# Growth of a confined vapour bubble: limits and scaling

## Premises and groups

I take a round channel of inner diameter $D$ with uniform flux $q$ per unit inner wall area. An elongated vapour bubble has its rear end fixed at $x=0$ and its nose at $x=L(t)$, with $L(0)=L_0\gg D$. The nose lays a stationary liquid film of fixed initial thickness $\delta_0$, and the same film covers the first length $L_0$ at $t=0$. All wall heat under the film evaporates it. Both phases are saturated, the densities $\rho_v,\rho_l$ and latent heat $h$ are constant, and evaporation at the nose cap is left out.

Heat enters the mass balance through the evaporation flux $q/h$. The eight quantities $L,L_0,t,q/h,\rho_v,\rho_l,D,\delta_0$ contain three dimensions, which leaves five groups:

$$\frac{L}{L_0},\quad \frac{qt}{\rho_v hD},\quad r=\frac{\rho_v}{\rho_l},\quad \varepsilon=\frac{\delta_0}{D},\quad \frac{L_0}{D}.$$

The balance below is linear in $L$, so $L_0/D$ drops out of $L/L_0$.

## Growth time with its corrections

Let $a=1-2\varepsilon$. A fresh film leaves a core area $A_0=\pi D^2a^2/4$. Vapour volume grows in two ways: the nose advances, and the film thins behind it. Thinning widens the core at the rate $\pi Dq/(\rho_l h)$. Hence

$$A_0\frac{dL}{dt}+L\frac{\pi Dq}{\rho_l h}=L\frac{\pi Dq}{\rho_v h}.$$

Until the film first dries, this gives

$$L=L_0e^{t/\tau},\qquad \tau=\tau_0\frac{a^2}{1-r},\qquad \tau_0=\frac{\rho_v hD}{4q}.$$

For small $\varepsilon$ and $r$, $\tau/\tau_0=1-4\varepsilon+r$ to first order. The film narrows the core and speeds growth. The volume vacated by evaporated liquid takes up part of the vapour and slows it.

I read off the regimes one parameter at a time:

- **Time.** For $t\ll\tau$, $L/L_0=1+t/\tau+t^2/(2\tau^2)+\dots$. The linear term reaches unity at $t=\tau$, the crossover to exponential growth.
- **Flux and latent heat.** $\tau\propto h/q$ at every $q$ and $h$ allowed by the premises, with no further correction.
- **Vapour density at fixed $\rho_l$.** For $r\ll1$, $\tau\propto r(1+r)$. For $r\to1$, $\tau\propto 1/(1-r)-1$, which diverges. At $r=1/2$ the density factor has doubled $\tau$ relative to $\tau_0a^2$.
- **Diameter at fixed $\delta_0$.** $\tau\propto(D-2\delta_0)^2/D$. For $D\gg\delta_0$ this is $D-4\delta_0$ to first correction. For a narrow core, $w=D-2\delta_0\ll\delta_0$, it is $(w^2/2\delta_0)(1-w/2\delta_0)$. The two leading forms, $D$ and $w^2/2\delta_0$, meet at $D=(3+\sqrt5)\,\delta_0$.

## Dryout as a second clock

The film area is $\pi D^2(1-a^2)/4$, so a piece of film lasts

$$t_d=\frac{\rho_l hD(1-a^2)}{4q},\qquad \theta=\frac{t_d}{\tau}=\frac{(1-r)(1-a^2)}{r\,a^2}.$$

The flux cancels from $\theta$. At first dryout the bubble has grown by $e^\theta$, whatever the flux, provided $\delta_0$ stays fixed.

To continue past $t_d$, I add the premise that dry wall produces no vapour and does not change the vapour density. The wet length is then $L(t)-L(t-t_d)$, and

$$\tau\frac{dL}{dt}=L(t)-L(t-t_d),\qquad t>t_d.$$

**Thin film, $\theta<1$.** Each laid length evaporates for a time $t_d$ and so adds $\theta$ times itself. The generations sum to a finite length:

$$L_\infty=L_0(1+\theta+\theta^2+\dots)=\frac{L_0}{1-\theta}.$$

For $\theta\ll1$ the leading gain is $\theta L_0$.

**Thick film, $\theta>1$.** Trying $L\propto e^{zt/\tau}$ gives $z=1-e^{-\theta z}$. The right side is concave in $z$ and starts from zero with slope $\theta>1$, so there is one positive root. Expanding for small $z$ gives $z\approx2(\theta-1)$ just above the threshold. For large $\theta$, $z\approx1-e^{-\theta}$, and the growth rate returns to $1/\tau$.

The crossover $\theta=1$ is equivalent to $a^2=1-r$, which is also the condition $\tau=\tau_0$. The two corrections to the growth time therefore cancel at the film thickness that separates arrested from sustained growth:

$$\delta_c=\frac D2\left(1-\sqrt{1-r}\right).$$

## Where constant pressure gives way

I now let the nose push a liquid slug of length $\ell\gg D$, with constant pressure $p_0$ beyond it. I work to zeroth order in $\varepsilon$ and $r$, so the slug length is constant and its mean speed is $dL/dt$. The flow is laminar and axially developed, its profile already grows as $e^{t/\tau_0}$, and capillary jumps and vapour from slug heating are left out.

With $\nu=\mu/\rho_l$, $\mu$ the liquid viscosity, and $s=2\times$ radius$/D$, the axial momentum equation gives a velocity proportional to $1-I_0(ks)/I_0(k)$, where $k=D/(2\sqrt{\nu\tau_0})$ and $I_n$ are modified Bessel functions. Averaging over the section yields

$$\Delta p=\frac{\rho_l\ell L}{\tau_0^2}\,\Phi(k),\qquad \Phi=\frac{I_0(k)}{I_2(k)}.$$

For small $k$, $\Phi=8/k^2+4/3+\dots$: viscosity dominates and $\Delta p\propto q/D^3$ at fixed $L$. For large $k$, $\Phi=1+2/k+\dots$: inertia dominates and $\Delta p\propto q^2/D^2$. The leading terms meet at $k^2=8$, or

$$q_x=\frac{8\nu\rho_vh}{D}.$$

The pressure factor $\Phi$ is plotted against $k$, the only parameter it depends on, together with its leading viscous and inertial terms. The full curve passes smoothly from one to the other and stays above both. Where they meet, it has the value 2.29, more than twice what either term gives alone.

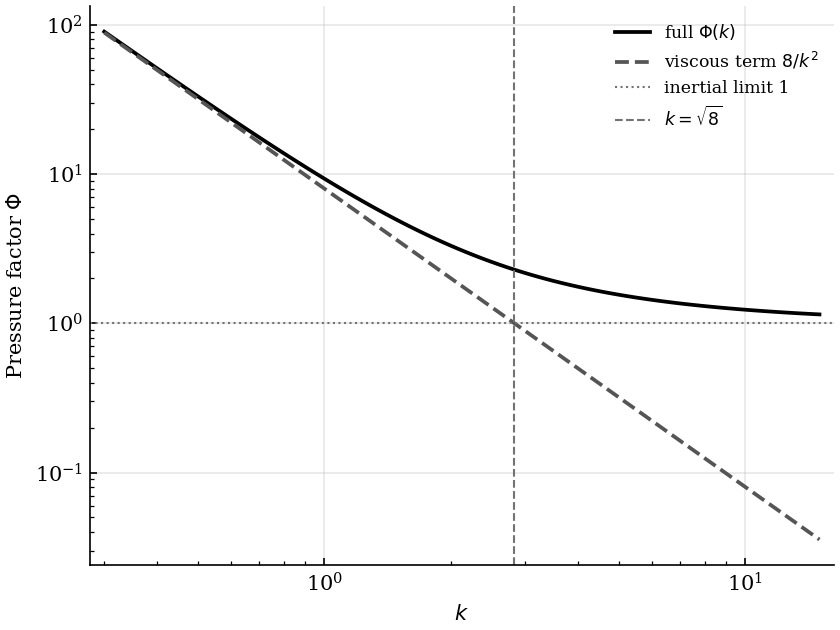

To carry $\Delta p$ back into the growth law, I take vapour density proportional to pressure and keep $h$ fixed. Writing $\Delta p/p_0=bL$ with $b=\rho_l\ell\Phi/(p_0\tau_0^2)$, the mass balance becomes

$$\frac{d}{dt}\left[L(1+bL)\right]=\frac{L}{\tau_0}.$$

Its first-order solution in $b$ is

$$L=L_0e^{t/\tau_0}\left[1-2bL_0\left(e^{t/\tau_0}-1\right)\right].$$

The expansion requires $2bL\ll1$, so the crossover length is $L_p=1/(2b)$.

## Numbers for the interlayer channel

For the R245fa setting I use a model refrigerant. Its assumed properties are $\rho_v=$ 10 kg/m³, $\rho_l=$ 1300 kg/m³, $h=$ 1.8 × 10⁵ J/kg and $\mu=$ 4 × 10⁻⁴ Pa s. I also assume $\delta_0=$ 2 µm and $p_0=$ 2 × 10⁵ Pa. The results belong to this model, not to R245fa itself.

The given conditions are $D=$ 100 µm, $q=$ 5 W/cm², $L_0=$ 0.5 mm, a channel length $X=$ 10 mm and a slug length $\ell=$ 2 mm.

| Quantity | Model value |
|---|---|
| $\tau_0$ | 0.900 ms |
| $\tau$ with film and density corrections | 0.836 ms |
| Film lifetime $t_d$ | 9.17 ms |
| $\theta$ | 11.0 |
| Threshold film $\delta_c$ | 0.193 µm |
| Diameter crossover $(3+\sqrt5)\delta_0$ | 10.5 µm |
| Viscous–inertial crossover $q_x$ | 4.43 W/cm² |
| $k$ at the given flux | 3.00 |
| Pressure crossover length $L_p$ | 14.3 mm |

Here $\theta>1$, so the film is on the sustained-growth side. At constant pressure the bubble reaches length $X$ at $\tau\ln(X/L_0)=$ 2.50 ms, before the film first dries. These two times become equal when $\theta=\ln(X/L_0)$, which requires

$$\delta_X=\frac D2\left[1-\left(1+\frac{r\ln(X/L_0)}{1-r}\right)^{-1/2}\right],$$

or 0.571 µm. A thinner initial film dries before the constant-pressure bubble reaches $X$.

The given flux lies above $q_x$, on the inertial side of the pressure crossover. At $t=\tau_0$ the first-order pressure correction shortens the bubble by 5.99 %. The limit $L\ll L_p$ therefore restricts the constant-pressure law separately from dryout: $L_p$ depends on flux through $b$, while $\theta$ does not.